\section*{How does gauge error limit the capability I can observe on an HfO$_2$ film?}

I control the thickness of a high-$k$ HfO$_2$ film whose specification limits are 0.2~nm apart. For planning I assume that the true thickness varies from film to film with a standard deviation of 0.02~nm, and that the gauge adds an error with an assumed standard deviation of 0.01~nm. Each film is measured once, and I compute $C_p$ from the readings, so the figure mixes deposition and gauge.

How does this observed $C_p$ depend on the precision-to-tolerance ratio? Is there a value it cannot pass, however good the deposition becomes? Does the answer require normally distributed thickness, and would averaging repeated readings help?

\section*{Answer}

Let $T=\mathrm{USL}-\mathrm{LSL}$ be the total tolerance. Write $\sigma_p$ for the standard deviation of the true thickness, $\sigma_g$ for that of the gauge error in one reported reading, and $\sigma_o$ for that of the readings. These are population values of a stable process and a stable gauge. The conventions are
\begin{equation}
C_{\rm true}=\frac{T}{6\sigma_p},\qquad
C_{\rm obs}=\frac{T}{6\sigma_o},\qquad
r\equiv\frac{P}{T}=\frac{6\sigma_g}{T}.
\label{eq:def}
\end{equation}
If the gauge error is independent of the true thickness, then
\begin{equation}
\frac{1}{C_{\rm obs}^2}=\frac{1}{C_{\rm true}^2}+r^2,
\qquad\text{and therefore}\qquad
C_{\rm obs}<\frac1r\quad(\sigma_p>0).
\label{eq:result}
\end{equation}
Your assumed values give $r=0.300$ and $C_{\rm true}=1.67$. The readings then show $C_{\rm obs}=1.49$, and no improvement of the deposition can lift that figure past $1/r=3.33$.

Below are two derivations. The first adds second moments and needs no distribution shape. The second constructs the distribution of the readings and measures its width by the fraction of films it contains.

\subsection*{Derivation 1: second moments}

Let $X$ be the true thickness of a film and $E$ the gauge error, so that the reading is
\begin{equation}
Y=X+E .
\label{eq:add}
\end{equation}
Denote population averages by angle brackets and deviations from the mean by $\delta X=X-\langle X\rangle$ and $\delta E=E-\langle E\rangle$. A constant gauge bias $\langle E\rangle$ shifts every reading equally and drops out of the deviation $\delta Y=\delta X+\delta E$. Squaring and averaging gives
\begin{equation}
\sigma_o^2=\langle(\delta X+\delta E)^2\rangle
=\sigma_p^2+2\langle\delta X\,\delta E\rangle+\sigma_g^2 .
\label{eq:var}
\end{equation}
For independent $X$ and $E$ the average of the product factorises, and each factor vanishes because a deviation has zero mean:
\begin{equation}
\langle\delta X\,\delta E\rangle=\langle\delta X\rangle\langle\delta E\rangle=0 .
\end{equation}
Hence $\sigma_o^2=\sigma_p^2+\sigma_g^2$. Multiplying by $(6/T)^2$ turns each term into one of the quantities in (\ref{eq:def}):
\begin{equation}
\left(\frac{6\sigma_o}{T}\right)^2
=\left(\frac{6\sigma_p}{T}\right)^2+\left(\frac{6\sigma_g}{T}\right)^2
\quad\Longrightarrow\quad
\frac{1}{C_{\rm obs}^2}=\frac{1}{C_{\rm true}^2}+r^2 .
\end{equation}
For $\sigma_p>0$ the first term on the right is positive, so $1/C_{\rm obs}^2>r^2$ and $C_{\rm obs}<1/r$. As $\sigma_p\to0$ that term vanishes and $C_{\rm obs}\to1/r$, so the ceiling cannot be lowered.

\subsection*{Derivation 2: the distribution of the readings}

Now define the spread $W$ of a symmetric distribution as the length of the central interval that contains a fraction
\begin{equation}
p_0=\operatorname{erf}\!\left(\frac{3}{\sqrt2}\right)=0.9973
\end{equation}
of the population, and define capability as $T/W$. For a Gaussian density with scale $s$, proportional to $e^{-v^2/(2s^2)}$, the fraction with $|v|<h$ is $\operatorname{erf}\bigl(h/(s\sqrt2)\bigr)$. It equals $p_0$ at $h=3s$, which gives
\begin{equation}
W=6s .
\label{eq:W}
\end{equation}
The scale $s$ of a Gaussian is its standard deviation, so for Gaussian distributions $T/W$ agrees with (\ref{eq:def}), and $r=W_g/T$.

Let the true thickness be Gaussian with mean $m$ and scale $s_p$, and let the error be Gaussian with mean $b$ and scale $s_g$, independent of the thickness. Put $u=X-m$ and $v=Y-m-b$. A reading at $v$ arises from a film at $u$ with an error that deviates by $v-u$ from its mean. Independence lets the two densities be multiplied, and summing over all films gives
\begin{equation}
f(v)=\frac{1}{2\pi s_ps_g}\int_{-\infty}^{\infty}
\exp\!\left[-\frac{u^2}{2s_p^2}-\frac{(v-u)^2}{2s_g^2}\right]du .
\label{eq:conv}
\end{equation}
With $S^2=s_p^2+s_g^2$, completing the square in $u$ yields
\begin{equation}
\frac{u^2}{s_p^2}+\frac{(v-u)^2}{s_g^2}
=\frac{S^2}{s_p^2s_g^2}\left(u-\frac{s_p^2}{S^2}\,v\right)^2+\frac{v^2}{S^2}.
\label{eq:square}
\end{equation}
The last term does not contain $u$ and leaves the integral as a factor. The remaining Gaussian integral is $\sqrt{2\pi}\,s_ps_g/S$, whatever the value of $v$. Therefore
\begin{equation}
f(v)=\frac{1}{\sqrt{2\pi}\,S}\,e^{-v^2/(2S^2)} .
\end{equation}
The readings are again Gaussian, with scale $S$. By (\ref{eq:W}) their spread obeys
\begin{equation}
W_o^2=(6S)^2=(6s_p)^2+(6s_g)^2=W_p^2+W_g^2 ,
\end{equation}
and division by $T^2$ gives the identity in (\ref{eq:result}).

The ceiling also follows from a coverage argument that does not use this identity. Let $G(d)$ be the fraction of gauge errors that fall in a window of half-length $h$ whose centre lies a distance $d$ from the mean error. Differentiating the Gaussian coverage gives
\begin{equation}
G'(d)=\frac{1}{\sqrt{2\pi}\,s_g}
\left[e^{-(h+d)^2/(2s_g^2)}-e^{-(h-d)^2/(2s_g^2)}\right].
\label{eq:G}
\end{equation}
This is negative for $d>0$, and $G$ is even, so $G$ has its maximum at $d=0$ and falls on both sides. For readings, a window centred at $y_c$ is displaced by $d=y_c-b-X$, an amount that changes from film to film. The fraction of readings inside it is the average of $G(d)$ over the films, which is below $G(0)$ unless all films are identical. Choose $h=3s_g$, so that the window has length $W_g$ and $G(0)=p_0$. Every window of that length then holds less than $p_0$ of the readings. Hence $W_o>W_g$ and $C_{\rm obs}=T/W_o<T/W_g=1/r$.

\subsection*{What each route assumes}

\textbf{Both routes} assume that the error adds to the true thickness as in (\ref{eq:add}), and that the same multiple of sigma defines $C_p$ and $P/T$. If $P=k\sigma_g$ is used with some other $k$, then $6\sigma_g/T=(6/k)(P/T)$, and the ceiling becomes $(k/6)/(P/T)$.

\textbf{Derivation 1} assumes finite variances and zero covariance between error and thickness. Independence is sufficient for the latter. Zero covariance also results if the spread of the error changes with thickness while its mean does not; $\sigma_g^2$ is then the error variance averaged over the films. Normality is not required. For example, let the true thickness be uniform over a range $L$ and let the error be $+c$ or $-c$ with equal probability. The variance of the readings is
\begin{equation}
\frac1L\int_{-L/2}^{L/2}\frac{(x+c)^2+(x-c)^2}{2}\,dx=\frac{L^2}{12}+c^2 ,
\end{equation}
which is again the sum of the two separate variances.

If the covariance is $\rho\sigma_p\sigma_g$ with correlation coefficient $\rho$, equation (\ref{eq:var}) gives instead
\begin{equation}
\frac{1}{C_{\rm obs}^2}=\frac{1}{C_{\rm true}^2}+r^2+\frac{2\rho\,r}{C_{\rm true}} .
\label{eq:rho}
\end{equation}
For negative $\rho$ and $0<\sigma_p<2|\rho|\sigma_g$ the last term outweighs the first, and $C_{\rm obs}$ exceeds $1/r$.

\textbf{Derivation 2} assumes full independence, since it multiplies densities. Its identity was obtained for Gaussian thickness and Gaussian error, and it can fail for other shapes when capability is defined by coverage. Take thickness and error both uniform over ranges of equal length $a$. Each has $W=p_0a$. Their sum has a triangular density on $(-a,a)$, and a fraction $(1-h/a)^2$ lies outside $|v|<h$, so
\begin{equation}
W_o=2a\left(1-\sqrt{1-p_0}\right).
\end{equation}
This is 1.34 times the value $\sqrt2\,p_0a$ that addition in quadrature would give. The coverage argument for the ceiling is less demanding. It uses a Gaussian error but no particular distribution of thickness, provided that for a skewed distribution $W_o$ is still the length of an interval containing $p_0$ of the readings.

So normality is not needed if $C_p$ is computed from standard deviations. For a $C_p$ computed from percentiles, the derivation of the identity uses it.

\subsection*{What this means for your film}

The table keeps your tolerance and your assumed $\sigma_p$, and varies the assumed gauge error.

\begin{center}
\begin{tabular}{cccc}
$\sigma_g$ (nm) & $P/T$ & ceiling $1/r$ & $C_{\rm obs}$\\ \hline
0.005 & 0.150 & 6.67 & 1.62\\
0.01 & 0.300 & 3.33 & 1.49\\
0.02 & 0.600 & 1.67 & 1.18\\
0.04 & 1.20 & 0.833 & 0.745
\end{tabular}
\end{center}

In the third row gauge and deposition contribute equally, and $C_{\rm obs}$ is $1/\sqrt2$ of either limit. In the fourth row the ceiling lies below 1, so the readings would report a capability below 1 even for identical films.

The curves of $C_{\rm obs}$ for three deposition spreads draw together just below the ceiling $1/r$ as $P/T$ grows. They are drawn for your tolerance of 0.2 nm, with $\sigma_p$ equal to your assumed 0.02 nm, to half of it and to a quarter of it. Towards small $P/T$ each curve instead levels off towards its own $C_{\rm true}$, so a better deposition shows clearly in the readings only there.

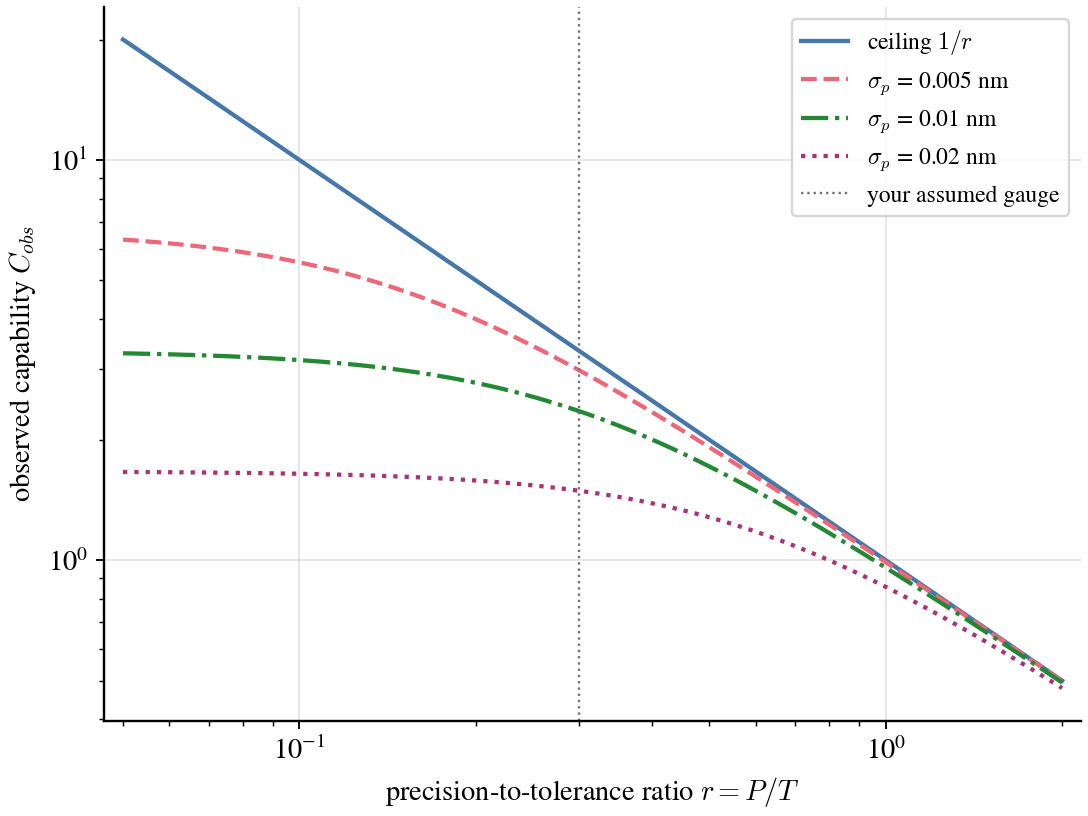

Differentiating (\ref{eq:result}) at fixed $r$ shows how much of a deposition improvement becomes visible:
\begin{equation}
\frac{d\ln C_{\rm obs}}{d\ln C_{\rm true}}
=\frac{C_{\rm obs}^2}{C_{\rm true}^2}
=\frac{1}{1+r^2C_{\rm true}^2}.
\label{eq:sens}
\end{equation}
For your assumed gauge this is 0.800; for the gauge in the last row it is 0.200.

\textbf{Averaging} helps with the part of the error that is independent between repeated readings of a film. The mean of $n$ such errors has variance $n\sigma_g^2/n^2=\sigma_g^2/n$, so $r$ becomes $r/\sqrt n$ and the ceiling rises to $\sqrt n/r$. With $n=4$ your model gives $C_{\rm obs}=1.62$ under a ceiling of 6.67. If the error also has an independent part of standard deviation $\sigma_b$ that is common to all readings of one film but differs between films, averaging leaves that part unchanged. The ceiling then stays below $T/(6\sigma_b)$ for every $n$.

\textbf{A computed estimate can pass the ceiling}, because (\ref{eq:result}) concerns population values. Two films with one reading each have the sample standard deviation $|Y_1-Y_2|/\sqrt2$. For independent Gaussian readings, $(Y_1-Y_2)/\sqrt2$ is Gaussian with standard deviation $\sigma_o$. The estimated $C_p$ therefore exceeds $1/r$ with probability
\begin{equation}
\Pr\!\left(\frac{|Y_1-Y_2|}{\sqrt2}<\sigma_g\right)
=\operatorname{erf}\!\left(\frac{\sigma_g}{\sigma_o\sqrt2}\right),
\end{equation}
which is 0.345 in your model. An estimate above $1/r$ from so few films is thus compatible with a correct value of $\sigma_g$ and an independent gauge error.